\section*{Conventions}

I take the board as a flat, linearly elastic plate with perfectly bonded layers, each isotropic in its plane. It is stress-free and flat before a uniform temperature change $\Delta T$ (final minus initial), and afterwards it carries no external load. The coordinate $\zeta$ runs through the thickness from the mid-plane of the balanced board. Away from the edges the in-plane strain is the same in every in-plane direction,
\begin{equation}
\varepsilon(\zeta)=\varepsilon_0+\kappa\zeta .
\end{equation}
For small slopes the deflection $w$ towards $+\zeta$ obeys $\kappa=-\partial^2w/\partial x^2=-\partial^2w/\partial y^2$, so positive $\kappa$ means a dome with its centre towards $+\zeta$. The biaxial modulus is $M=E/(1-\nu)$, and the biaxial stiffness of a layer is $M$ times its thickness.

\section*{Problem 1: curvature of any layered board}

Given profiles $M(\zeta)$ and $\alpha(\zeta)$ of modulus and thermal expansion, find $\kappa$.

\textbf{Solution.} With zero stress normal to the board, the in-plane stress is
\begin{equation}
\sigma(\zeta)=M(\zeta)\left[\varepsilon_0+\kappa\zeta-\alpha(\zeta)\Delta T\right].
\end{equation}
I define the stiffness moments and thermal loads
\begin{equation}
\begin{aligned}
A&=\int M\,d\zeta, & B&=\int M\zeta\,d\zeta, & D&=\int M\zeta^2\,d\zeta,\\
P&=\Delta T\int M\alpha\,d\zeta, & Q&=\Delta T\int M\alpha\zeta\,d\zeta .
\end{aligned}
\end{equation}
Here $D$ is the bending stiffness for equal curvature in both in-plane directions. Zero force and zero moment per unit width require
\begin{equation}
A\varepsilon_0+B\kappa=P,\qquad B\varepsilon_0+D\kappa=Q .
\end{equation}
Eliminating $\varepsilon_0$ gives
\begin{equation}
\kappa=\frac{AQ-BP}{AD-B^2}.
\label{eq:general}
\end{equation}
For positive $M$ in a board of finite thickness, the Cauchy--Schwarz inequality gives $AD>B^2$, so the denominator is positive.

\section*{Problem 2: an unequal pair in a symmetric board}

Two thin layers at $\zeta=+z$ and $\zeta=-z$ have biaxial stiffnesses $S(1+\delta)$ and $S(1-\delta)$, with $|\delta|<1$, and the same expansion $\alpha_c$. The rest of the board is symmetric: its $M$ and $\alpha$ are even in $\zeta$. Find $\kappa$ without expanding in $\delta$.

\textbf{Solution.} I treat the two layers as sheets of zero thickness with finite stiffness. The rest of the board contributes nothing to $B$ or $Q$, because those integrands are odd. The pair contributes
\begin{equation}
B=S(1+\delta)z-S(1-\delta)z=2S\delta z,\qquad Q=\alpha_c\,\Delta T\,B .
\end{equation}
In $A$, $D$ and $P$ the two changes cancel, so these three do not depend on $\delta$. I define the mean board expansion with stiffness as its weight,
\begin{equation}
\alpha_0=\frac{\int M\alpha\,d\zeta}{\int M\,d\zeta},\qquad P=A\alpha_0\Delta T .
\end{equation}
Inserting all this into equation~(\ref{eq:general}) gives
\begin{equation}
\kappa=\frac{2S\delta z(\alpha_c-\alpha_0)\Delta T}{D}\;
\frac{1}{1-4S^2\delta^2z^2/(AD)} .
\label{eq:closed}
\end{equation}

\section*{Problem 3: the first-order law}

Reduce the closed form to first order in $\delta$, and find the order of the first correction.

\textbf{Solution.} The second factor in equation~(\ref{eq:closed}) is $1+O(\delta^2)$. Hence
\begin{equation}
\boxed{\;\kappa=\frac{2S\delta z(\alpha_c-\alpha_0)\Delta T}{D}+O(\delta^3)\;}
\label{eq:first}
\end{equation}

I can read the leading term directly from a moment balance. Hold the board flat at the strain $\alpha_0\Delta T$. The total force is then zero, and the unequal pair leaves the moment
\begin{equation}
m=2S\delta z(\alpha_0-\alpha_c)\Delta T .
\end{equation}
Releasing the board adds $D\kappa$ to first order, and $m+D\kappa=0$ returns equation~(\ref{eq:first}). The stiffness imbalance therefore bends the board through the mismatch between the layers and the board mean. If $\alpha_c=\alpha_0$, equation~(\ref{eq:closed}) gives zero curvature for every allowed $\delta$.

\section*{Problem 4: where the extra copper sits}

A uniform core of thickness $h=2c$ carries continuous copper of thickness $t(1+\delta)$ on its upper face and $t(1-\delta)$ on its lower face. The core faces stay at $\pm c$. Which $z$ belongs in the first-order law when $t$ is finite?

\textbf{Solution.} With copper modulus $M_c$ and $S=M_ct$, the first moment is
\begin{equation}
\begin{aligned}
B&=\frac{M_c}{2}\left\{[c+t(1+\delta)]^2-[c+t(1-\delta)]^2\right\}\\
&=2S\delta(c+t).
\end{aligned}
\end{equation}
Thus $z=c+t$, the outer face of the balanced copper, since this is where copper is added or removed. Using the copper mid-plane, $c+t/2$, would lower $B$ by the fraction $t/[2(c+t)]$.

The bending stiffness, with core modulus $M_g$, is
\begin{equation}
D(\delta)=\frac{2M_gc^3}{3}+\frac{2M_c}{3}\left[(c+t)^3-c^3\right]+2M_c(c+t)t^2\delta^2 .
\end{equation}
Its change is of second order, so the first-order law takes $D=D(0)$. The sum of the copper thicknesses is fixed, so $A$ and $\alpha_0$ do not change. With $Q=\alpha_c\Delta T B$ as before,
\begin{equation}
\kappa=\frac{2S\delta(c+t)(\alpha_c-\alpha_0)\Delta T}{D(0)}+O(\delta^3).
\label{eq:thick}
\end{equation}

\section*{Problem 5: biaxial modulus of the copper}

Obtain $M_c$ from the cubic stiffnesses of copper. I assume randomly oriented grains that all carry the same strain, which is the Voigt average.

\textbf{Solution.} Averaging over orientations preserves the two traces $C_{iijj}$ and $C_{ijij}$. Equating their cubic and isotropic forms gives
\begin{equation}
\begin{aligned}
K&=\frac{C_{11}+2C_{12}}{3},\\
C_{11}+2C_{44}&=K+\frac{10}{3}\,G,
\end{aligned}
\end{equation}
where $K$ and $G$ are the bulk and shear moduli. Therefore
\begin{equation}
G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
For equal in-plane strains $\varepsilon$ and zero normal stress, isotropic elasticity gives
\begin{equation}
M_c=\frac{\sigma}{\varepsilon}=\frac{6KG}{K+\frac{4}{3}\,G}.
\end{equation}
The compiled room-temperature values (Blaschke) are $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa. They give $K=137$~GPa, $G=54.8$~GPa and $M_c=214$~GPa within this average.

\section*{Problem 6: a glass-core package substrate}

A square substrate of side $L=60$~mm has a glass core of thickness $h=800$~$\mu$m and nominal copper thickness $t=20$~$\mu$m per side. The upper copper is 5\,\% thicker than nominal and the lower copper is thinner by the same fraction. The substrate is flat and stress-free before it cools by 100~K. Find the centre-to-corner warpage and the copper imbalance that would give 20~$\mu$m.

\textbf{Solution.} For the model glass I assume $M_g=100$~GPa and $\alpha_g=4$~ppm/K. For copper I use the compiled expansion $\alpha_c=16.5$~ppm/K at 293~K (Kaye and Laby Online). I hold all moduli and expansions constant during cooling and keep the copper elastic. The resulting warpage belongs to this model.

The mean expansion follows from
\begin{equation}
A=M_gh+2S,\qquad
\alpha_0=\frac{M_gh\alpha_g+2S\alpha_c}{A}.
\end{equation}
The steps give:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\ \hline
$S=M_ct$ & 4.29 & GPa\,mm\\
$A$ & 88.6 & GPa\,mm\\
$\alpha_0$ & 5.21 & ppm/K\\
$\alpha_c-\alpha_0$ & 11.3 & ppm/K\\
$z=c+t$ & 420 & $\mu$m\\
$D(0)$ & 5.71 & N\,m
\end{tabular}
\end{center}

With $\Delta T=-100$~K, equation~(\ref{eq:thick}) gives
\begin{equation}
\kappa=-0.0356\ \mathrm{m^{-1}} .
\end{equation}
The negative sign means that the corners move towards $+\zeta$, the side with more copper. That side contracts more on cooling and becomes concave.

Integrating the curvature gives $w(r)=w(0)-\kappa r^2/2$, where $r$ is the distance from the centre. A corner has $r^2=L^2/2$, so
\begin{equation}
W=w_{\mathrm{corner}}-w_{\mathrm{centre}}=-\frac{\kappa L^2}{4}
=32.1\ \mu\mathrm{m}.
\end{equation}
This is less than one tenth of the total board thickness, consistent with the small-deflection premise.

The warpage passes through a maximum as the nominal copper thickness $t$ grows, and a thicker core lowers this maximum and moves it to thicker copper. The curves show the first-order $W$ for three core thicknesses $h$, with the imbalance held at 5\,\%, the side at $L=60$~mm and the cooling at 100~K. The substrate calculated here, with $t=20$~$\mu$m, lies on the rising part of its curve.

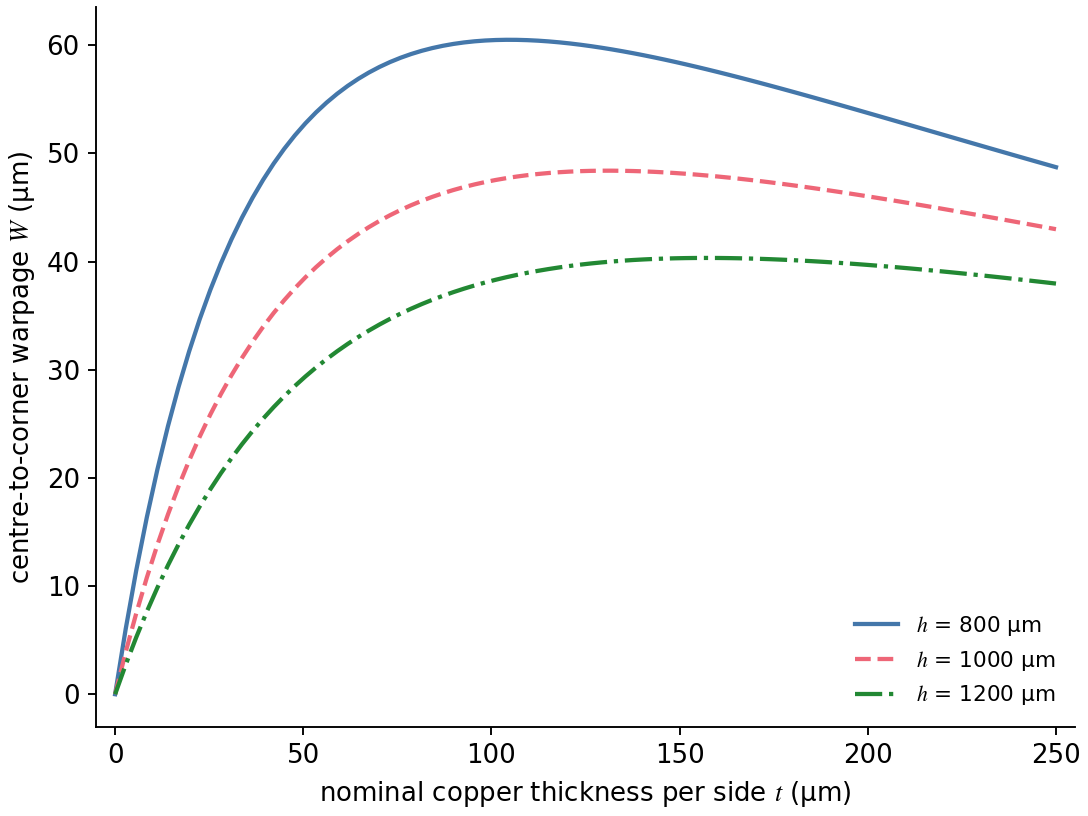

To test the expansion in $\delta$, I put the two actual copper thicknesses into equation~(\ref{eq:general}) and keep every power of $\delta$. The curvature then differs from the first-order value by 33 parts per million.

Solving the first-order warpage for the imbalance gives
\begin{equation}
\delta=\frac{2WD(0)}{S(c+t)(\alpha_c-\alpha_0)|\Delta T|L^2}.
\end{equation}
A warpage of 20~$\mu$m therefore corresponds to $\delta=3.12$\,\%. Since the two copper thicknesses are $t(1\pm\delta)$, their difference is $2t\delta=1.25$~$\mu$m.